# Splitting of the six conduction valleys by biaxial strain on (001)

**On "six valleys".** The model is a crystal of full cubic symmetry whose conduction band has six equivalent minima on the ⟨100⟩ axes. The growth axis is $z\parallel[001]$. The two valleys on $\pm z$ are called $\Delta_2$, and the four on $\pm x$ and $\pm y$ are called $\Delta_4$. The splitting is

$$S=E(\Delta_2)-E(\Delta_4),$$

so a negative $S$ puts $\Delta_2$ lower. Of the two calculations of $S$ below, the first is wrong.

**On the conventions.** Energies are electron energies, measured from the unstrained band edge. Strain is positive in tension, and stresses and energies are taken to first order in the strain tensor $\varepsilon$. The deformation potentials $\Xi_d$ and $\Xi_u$ are defined by the shift of the valley along the unit vector $\mathbf n$:

$$E_{\mathbf n}=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u\,\mathbf n\cdot\varepsilon\,\mathbf n. \tag{1}$$

We abbreviate $\Xi_h=\Xi_d+\Xi_u/3$ and $r=C_{12}/C_{11}$, where $C_{11}$ and $C_{12}$ are elastic constants of the layer.

**On "coherent".** The layer, of natural lattice constant $a$, adopts the in-plane lattice constant $a_s$ of a thick, relaxed substrate. Thus $\varepsilon_{xx}=\varepsilon_{yy}=e=(a_s-a)/a$ and $\varepsilon_{xy}=0$. No stress acts on the growth face.

## A wrong attempt

**The following argument is wrong, and so is its answer.** The free growth face fixes the normal strain and the volume change:

$$\varepsilon_{zz}=-2re,\qquad \mathrm{Tr}\,\varepsilon=2(1-r)e. \tag{W1}$$

The volume change gives a hydrostatic energy

$$H=\Xi_h\,\mathrm{Tr}\,\varepsilon=2\Xi_h(1-r)e. \tag{W2}$$

The tetragonal distortion gives a uniaxial energy

$$U=\Xi_u(\varepsilon_{zz}-\varepsilon_{xx})=-\Xi_u(1+2r)e. \tag{W3}$$

"The strain is the sum of a volume change and a distortion, and the response is linear, so the splitting is the sum of the two energies":

$$S_{\text{wrong}}=H+U=\bigl[2\Xi_h(1-r)-\Xi_u(1+2r)\bigr]e. \tag{W4}$$

## The symptom

**Try it on a crystal that stays cubic.** The quoted reasoning applies equally to a uniform dilation, $\varepsilon_{ij}=\eta\,\delta_{ij}$. Then $U=0$ and $\mathrm{Tr}\,\varepsilon=3\eta$, so it predicts

$$S_{\text{wrong}}=3\Xi_h\eta.$$

The dilated crystal, however, keeps its threefold axis along [111], and rotation about that axis carries the $z$ valleys into the $x$ valleys. Their energies must be equal, so $S=0$. For $\Xi_h\neq0$ the attempt splits levels that symmetry holds together.

**Try moving the energy zero.** Measure all energies from a reference level that itself moves by $b\,\mathrm{Tr}\,\varepsilon$. In (1) this replaces $\Xi_d$ by $\Xi_d-b$. A difference of two levels cannot depend on $b$, yet $S_{\text{wrong}}$ changes by $-b\,\mathrm{Tr}\,\varepsilon$. The presence of $\Xi_d$ in a valley splitting is therefore enough to reject the formula.

## The faulty line

**The fault is in (W4).** Lines (W1) to (W3) are correct, as the derivation below confirms. Linearity allows us to add contributions to one and the same quantity. But $H$ is a shift of each level, whereas $U$ is a difference between levels. The volume change moves both $\Delta_2$ and $\Delta_4$ by $H$, and its contribution to their difference is $H-H=0$.

## The mended derivation

**Why (1) has two constants.** A first-order shift has the form $\sum_{ij}D_{ij}\varepsilon_{ij}$ with a symmetric tensor $D$. A quarter turn about $z$ leaves a $z$ valley in place, so it must leave that valley's $D$ unchanged. This forces $D_{xx}=D_{yy}$ and makes the off-diagonal elements vanish. Naming $D_{xx}=\Xi_d$ and $D_{zz}=\Xi_d+\Xi_u$ gives (1) for this valley, and the cubic rotations carry it to the other five.

**Where the elastic ratio enters.** The shear stresses on the growth face vanish, so $\varepsilon_{xz}=\varepsilon_{yz}=0$. Hooke's law for the normal stress gives

$$\sigma_{zz}=C_{11}\varepsilon_{zz}+2C_{12}e=0\quad\Longrightarrow\quad\varepsilon_{zz}=-2re. \tag{2}$$

**Write both levels before subtracting.** Equation (1), with $\mathbf n$ along $z$ and then along $x$ or $y$, gives

$$E(\Delta_2)=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u\varepsilon_{zz},\qquad E(\Delta_4)=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u e. \tag{3}$$

The trace terms cancel in the difference, leaving $S=\Xi_u(\varepsilon_{zz}-e)=U$. With (2),

$$\boxed{\,E(\Delta_2)-E(\Delta_4)=-\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)e\,} \tag{4}$$

This holds to first order in strain for a coherent (001) layer with a stress-free growth face. The form $\Xi_u(\varepsilon_{zz}-\varepsilon_{xx})$ passes both checks: it vanishes under uniform dilation and contains no $\Xi_d$.

**On the sign.** Elastic stability requires $C_{11}>0$ and $C_{11}+2C_{12}>0$, so the bracket in (4) is positive. For $\Xi_u>0$, tension lowers the two valleys along the growth axis relative to the other four. Equation (1) is even in $\mathbf n$, so it leaves the $+z$ and $-z$ valleys degenerate.

**Where the hydrostatic term belongs.** The mean of the six energies in (3) is

$$\frac{2E(\Delta_2)+4E(\Delta_4)}{6}=\left(\Xi_d+\frac{\Xi_u}{3}\right)\mathrm{Tr}\,\varepsilon=H.$$

The mean and the difference together fix the levels:

$$E(\Delta_2)=H+\tfrac23S,\qquad E(\Delta_4)=H-\tfrac13S. \tag{5}$$

So $H$ locates the centre of the six valleys. Keeping it in the first level and dropping it from the second gives $H+S$, which is (W4). The attempt in effect measured the two levels from different zeros.

## The size of the error

**The setting.** Take a Si well on relaxed Si$_{1-x}$Ge$_x$ with $x$ = 0.3. The compiled values for Si (Oses 2018) are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa, giving $r$ = 0.386. We assume a linear mismatch law $e=fx$ with $f$ = 0.04, and we assume $\Xi_u$ = 9 eV and $\Xi_d$ = 1 eV. The results rest on these assumed parameters and are the model's.

| Quantity | Value |
|---|---|
| In-plane strain $e$ | 1.20 % |
| Normal strain $\varepsilon_{zz}$ | −0.926 % |
| Volume change $\mathrm{Tr}\,\varepsilon$ | 1.47 % |
| Common shift $H$ | 58.9 meV |
| $E(\Delta_2)$ | -68.6 meV |
| $E(\Delta_4)$ | 122.7 meV |
| Correct splitting, from (4) | -191.4 meV |
| Wrong splitting, from (W4) | -132.4 meV |

**Why the wrong number looks plausible.** It has the right sign here, and it is proportional to $e$. Its error is $S_{\text{wrong}}-S=H$, which in tension is the fraction

$$\frac{H}{|S|}=\frac{\Xi_h}{\Xi_u}\,\frac{2(1-r)}{1+2r} \tag{6}$$

of the splitting. The attempt underestimates the magnitude by 30.8 %. The strain cancels in (6), so a smaller Ge fraction does not reduce the relative error. The attempt would reverse the order of the valleys if $\Xi_h/\Xi_u$ exceeded 1.44; the model has 0.444.

**If the formula is run backwards.** Inferring the substrate composition from the correct splitting by means of (W4) returns $x$ = 0.43 in place of 0.3.

The gap between the wrong and the correct splitting widens in proportion to $x$ and always equals $H$, the common shift from which $\Delta_4$ rises and $\Delta_2$ falls. The plot shows both levels, $H$ and both splittings against the Ge fraction, with $f$ = 0.04, $\Xi_u$ = 9 eV and $\Xi_d$ = 1 eV held fixed. The correct line reaches -191.4 meV at $x$ = 0.3, while the wrong one gets there only at $x$ = 0.43.

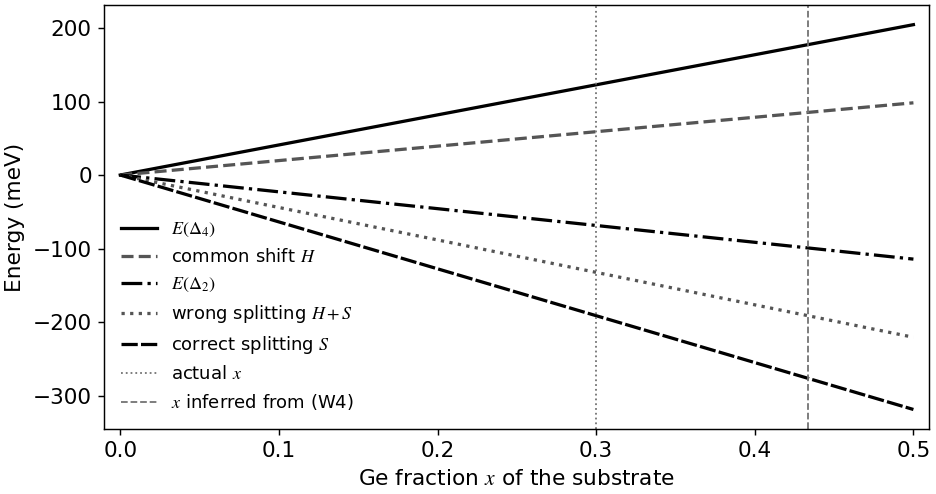

**On "well".** Equation (4) compares band edges. For uncoupled valleys in the effective-mass approximation, hard walls a distance $L$ apart raise each lowest level by $\hbar^2\pi^2/(2m_zL^2)$. The mass $m_z$ is the longitudinal mass $m_l$ for $\Delta_2$ and the transverse mass $m_t$ for $\Delta_4$. The difference of the lowest subband energies is then

$$S_{\text{well}}=S+\frac{\hbar^2\pi^2}{2L^2}\left(\frac1{m_l}-\frac1{m_t}\right),$$

and $H$ cancels again. Assume $L$ = 10 nm, with $m_l$ = 0.9 and $m_t$ = 0.2 in units of the free-electron mass. Confinement contributes -14.6 meV, giving $S_{\text{well}}$ = -206.0 meV. In this model well, the misplaced hydrostatic term is 4.0 times as large in magnitude as the whole confinement contribution.